PROBLEM

A rosette of four resistors lies in the (001) surface of a silicon crystal. Axis 1' is [110], axis 2' is [-110] and axis 3' is [001]. The angle φ is measured from 1' towards 2'. Resistors R1, R2, R3 and R4 lie at φ = 0°, 90°, +45° and -45°.

(a) Show that two differences of normalized resistance changes give σ11' - σ22' and σ12', and that equal thermal changes cancel from them.
(b) Show how silicon strips in four-point bending calibrate both differences.
(c) Evaluate a calibration.

PREMISES AND CONVENTIONS

1. Tension is positive. Unprimed components refer to the crystal axes [100], [010], [001]; primed components refer to 1', 2', 3'. All shear components are tensor components.

2. Stress, temperature and doping are the same for all four resistors. Stress effects are kept to first order.

3. Each resistor is long and narrow, and its current flows along its length.

4. Let ρ be the stress-free resistivity at the temperature T of the reading, and δij = Δρij/ρ its relative change under stress. For the cubic crystal class of silicon the linear law is

   δ11 = π11 σ11 + π12 (σ22 + σ33)
   δ22 = π11 σ22 + π12 (σ11 + σ33)
   δ12 = π44 σ12

   The last line fixes the convention for π44: no factor 2 appears. The coefficients are those at T.

5. Each resistor is normalized by its own resistance R0 in the stress-free state at a reference temperature T0: r = R/R0 - 1.

SOLUTION TO (a)

Step 1. Resistivity along a resistor.

Let n be the unit vector along the resistor. A current density J n produces the field component J (n·ρ·n) along n, where ρ here stands for the full resistivity tensor. The relative change of resistivity that the resistor registers is therefore δ(φ) = n·δ·n.

Since 1' lies 45° from [100], n makes the angle ψ = φ + 45° with [100]. Hence

   δ(φ) = δ11 cos²ψ + δ22 sin²ψ + 2 δ12 sinψ cosψ

The double-angle formulas give

   cos²ψ = (1 - sin2φ)/2
   sin²ψ = (1 + sin2φ)/2
   2 sinψ cosψ = cos2φ

so that

   δ(φ) = (δ11 + δ22)/2 + [(δ22 - δ11)/2] sin2φ + δ12 cos2φ.   (i)

Step 2. Stress in the primed axes.

The unit vectors of 1' and 2' are (1, 1, 0)/√2 and (-1, 1, 0)/√2. Projecting the stress tensor on them gives

   σ11' = (σ11 + σ22)/2 + σ12
   σ22' = (σ11 + σ22)/2 - σ12
   σ12' = (σ22 - σ11)/2

Solving for the combinations needed below:

   σ11 + σ22 = σ11' + σ22'
   σ12 = (σ11' - σ22')/2
   σ22 - σ11 = 2 σ12'   (ii)

Step 3. Resistivity change in terms of the primed stress.

Premise 4 gives δ22 - δ11 = (π11 - π12)(σ22 - σ11) and δ11 + δ22 = (π11 + π12)(σ11 + σ22) + 2 π12 σ33. Inserting these and (ii) into (i):

   δ(φ) = ½(π11 + π12)(σ11' + σ22') + π12 σ33
          + ½ π44 (σ11' - σ22') cos2φ
          + (π11 - π12) σ12' sin2φ.   (iii)

The first line does not depend on φ. The out-of-plane shears σ13 and σ23 are absent, because they enter δ13 and δ23, which n·δ·n does not contain for n in the surface.

Step 4. Change of the resistor's shape.

A resistor of length l and volume V has the cross-section V/l, so its resistance is proportional to l²/V. Strain therefore adds the relative change

   g(φ) = 2 ε(φ) - (ε11 + ε22 + ε33),

where ε(φ) = n·ε·n is the strain along the resistor. The rotation of the resistor is itself of first order in strain. The stress-free resistivity is isotropic, so this rotation changes the resistance at second order and drops out.

The strain tensor obeys the same projection as (i):

   2 ε(φ) = (ε11 + ε22) + (ε22 - ε11) sin2φ + 2 ε12 cos2φ

Hooke's law for a cubic crystal gives σ22 - σ11 = (C11 - C12)(ε22 - ε11) and σ12 = 2 C44 ε12. With (ii),

   ε22 - ε11 = 2 σ12'/(C11 - C12)
   2 ε12 = (σ11' - σ22')/(2 C44)

Adding g(φ) to (iii) gives the whole stress effect m(φ) = δ(φ) + g(φ):

   m(φ) = m0 + ½ P44 (σ11' - σ22') cos2φ + PD σ12' sin2φ   (iv)

   P44 = π44 + 1/C44
   PD = π11 - π12 + 2/(C11 - C12)

Here m0 collects all terms without φ.

Step 5. Thermal change.

A uniform temperature change preserves the cubic symmetry. The stress-free resistivity thus stays isotropic, and the thermal expansion is isotropic too. With equal doping and equal temperature, all four stress-free resistances change by one common factor 1 + θ between T0 and T. Stress acts on the resistance at T, so

   R/R0 = (1 + θ)[1 + m(φ)]
   r(φ) = θ + (1 + θ) m(φ)

Step 6. The two differences.

The term θ is common to all resistors and cancels when two readings are subtracted:

   r(φ) - r(φ*) = (1 + θ)[m(φ) - m(φ*)].   (v)

For R1 and R2, cos2φ is +1 and -1, while sin2φ is zero. For R3 and R4, sin2φ is +1 and -1, while cos2φ is zero. Equation (iv) then gives, with the product of θ and stress dropped,

   r1 - r2 = P44 (σ11' - σ22')
   r3 - r4 = 2 PD σ12'.   (vi)

If the shape terms are dropped, or if the piezoresistive coefficients are defined from resistance so that they include shape changes, (vi) takes the form

   r1 - r2 = π44 (σ11' - σ22')
   r3 - r4 = 2(π11 - π12) σ12'.

This is the result asked for. By (v), the cancellation removes the additive thermal term; the factor 1 + θ remains on the sensitivity.

Step 7. What the sums contain.

From (iv), m(0°) + m(90°) = 2 m0, and the resistors at ±45° have the same sum. Hence r1 + r2 = r3 + r4. This equality tests the four readings for consistency. Either sum equals 2θ + 2(1 + θ) m0 and so keeps the thermal term.

SOLUTION TO (b)

Step 8. Stress in the strip.

A strip of width b and thickness h rests on two outer rollers. A total load F is shared equally by two inner rollers, each at distance a from the nearer outer roller. The rollers are frictionless, deflections are small, and the weight of the strip is left out. At distance x from an outer roller, between the inner rollers, the bending moment is

   M = (F/2) x - (F/2)(x - a) = F a/2,

which does not depend on x.

Let z be the distance from the mid-plane towards the tensile face. Take one nonzero stress component, σ = k z, along the strip. It satisfies equilibrium because it does not vary along the strip. It leaves the side, top and bottom faces free of traction, and its net axial force is zero. Its strains are linear in the coordinates, so they satisfy the compatibility conditions, which contain second derivatives. The moment condition fixes k:

   M = ∫ k z² b dz from -h/2 to h/2 = k b h³/12

At the tensile face z = h/2, therefore,

   σ = k h/2 = 6M/(b h²) = 3 F a/(b h²).   (vii)

The rosette lies on this face, midway between the inner rollers. Its depth is set to zero, and the local stress fields of the rollers are left out.

Step 9. Two strip directions.

Strip A is cut along [110], which is 1'. Then σ11' = σ and σ22' = σ12' = 0, so (vi) gives

   r1 - r2 = P44 σ,   r3 - r4 = 0.

Strip B is cut along [010], which lies at φ = +45°. Then σ22 = σ is the one nonzero crystal component, and Step 2 gives σ11' = σ22' = σ12' = σ/2. Hence

   r1 - r2 = 0,   r3 - r4 = PD σ.

Each strip thus isolates one coefficient.

The curve of strip A has its extremes at R1 and R2 and crosses zero at the angles of R3 and R4, while the curve of strip B does the reverse. Plotted is the angle-dependent part m(φ) - m0 of the stress effect (iv) at σ = 48 MPa, with P44 = 1100 TPa⁻¹ and PD = 77.1 TPa⁻¹ as calibrated in (c). The points mark the resistor pair that calibrates each strip, at plus and minus half the difference of its two readings.

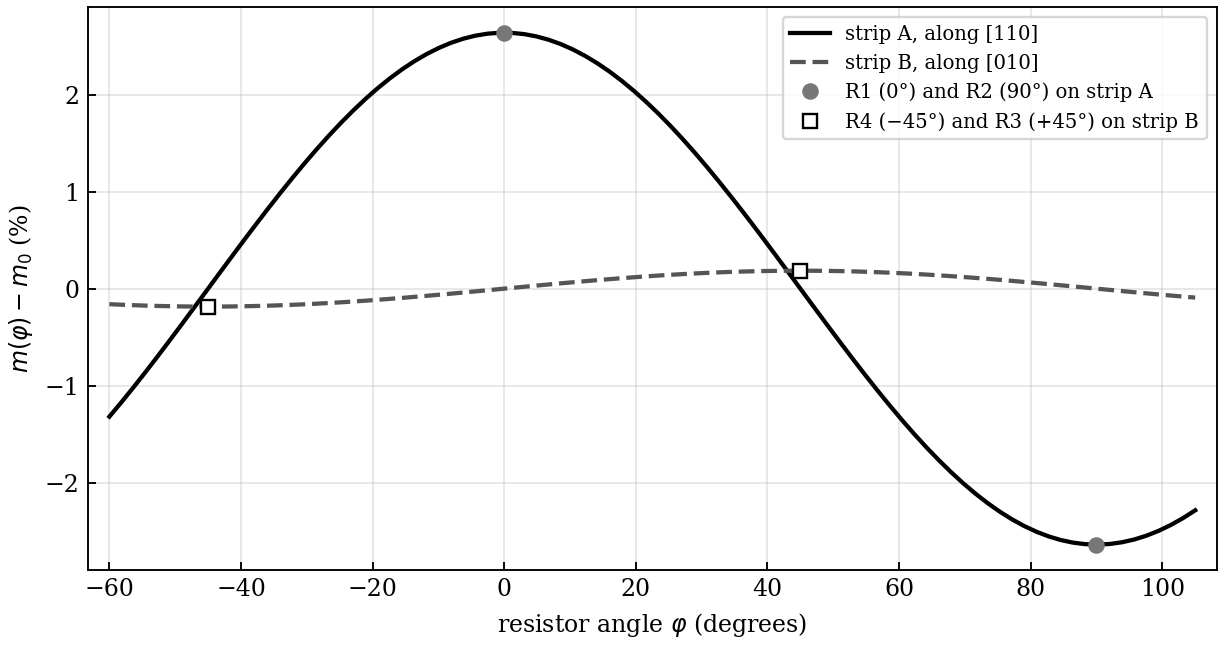

SOLUTION TO (c)

Both strips have b = 10 mm and h = 0.5 mm. The load is F = 2 N and the arm is a = 20 mm. The following readings are set for the exercise:

   Strip A:  r1 = 3.16 %,  r2 = −2.12 %
   Strip B:  r3 = 0.705 %,  r4 = 0.335 %

Surface stress, from (vii):

   σ = 3 F a/(b h²) = 48 MPa

Strip A:

   r1 - r2 = 5.28 %
   P44 = (r1 - r2)/σ = 1100 TPa⁻¹

Strip B:

   r3 - r4 = 0.370 %
   PD = (r3 - r4)/σ = 77.1 TPa⁻¹

The shape terms follow from the compiled elastic constants of silicon, C11 = 165.64 GPa, C12 = 63.94 GPa and C44 = 79.51 GPa (Oses 2018), applied here to the doped resistors as well:

   1/C44 = 12.6 TPa⁻¹
   2/(C11 - C12) = 19.7 TPa⁻¹

Subtracting them leaves the resistivity coefficients of these exercise resistors:

   π44 = 1090 TPa⁻¹
   π11 - π12 = 57.4 TPa⁻¹

The shape terms make up 1.14 % of P44 and 25.5 % of PD. The shear channel thus has the larger relative shape contribution.

Thermal check. Let the strips be 2 K warmer during the loaded reading than at the reference reading, and let the resistors have an assumed temperature coefficient of resistance of 0.002 K⁻¹. Then θ = 0.400 %. In the single reading r1 of strip A, θ makes up 12.7 % of the value. In the difference r1 - r2 the additive θ is gone. By (v), the remaining factor 1 + θ makes the value of P44 found above too large by 0.400 %; dividing by that factor gives P44 = 1096 TPa⁻¹.

ANSWER

With sensitivities calibrated on the two strips, a rosette of the same resistors yields

   σ11' - σ22' = (r1 - r2)/P44
   σ12' = (r3 - r4)/(2 PD)

to first order in stress and thermal change.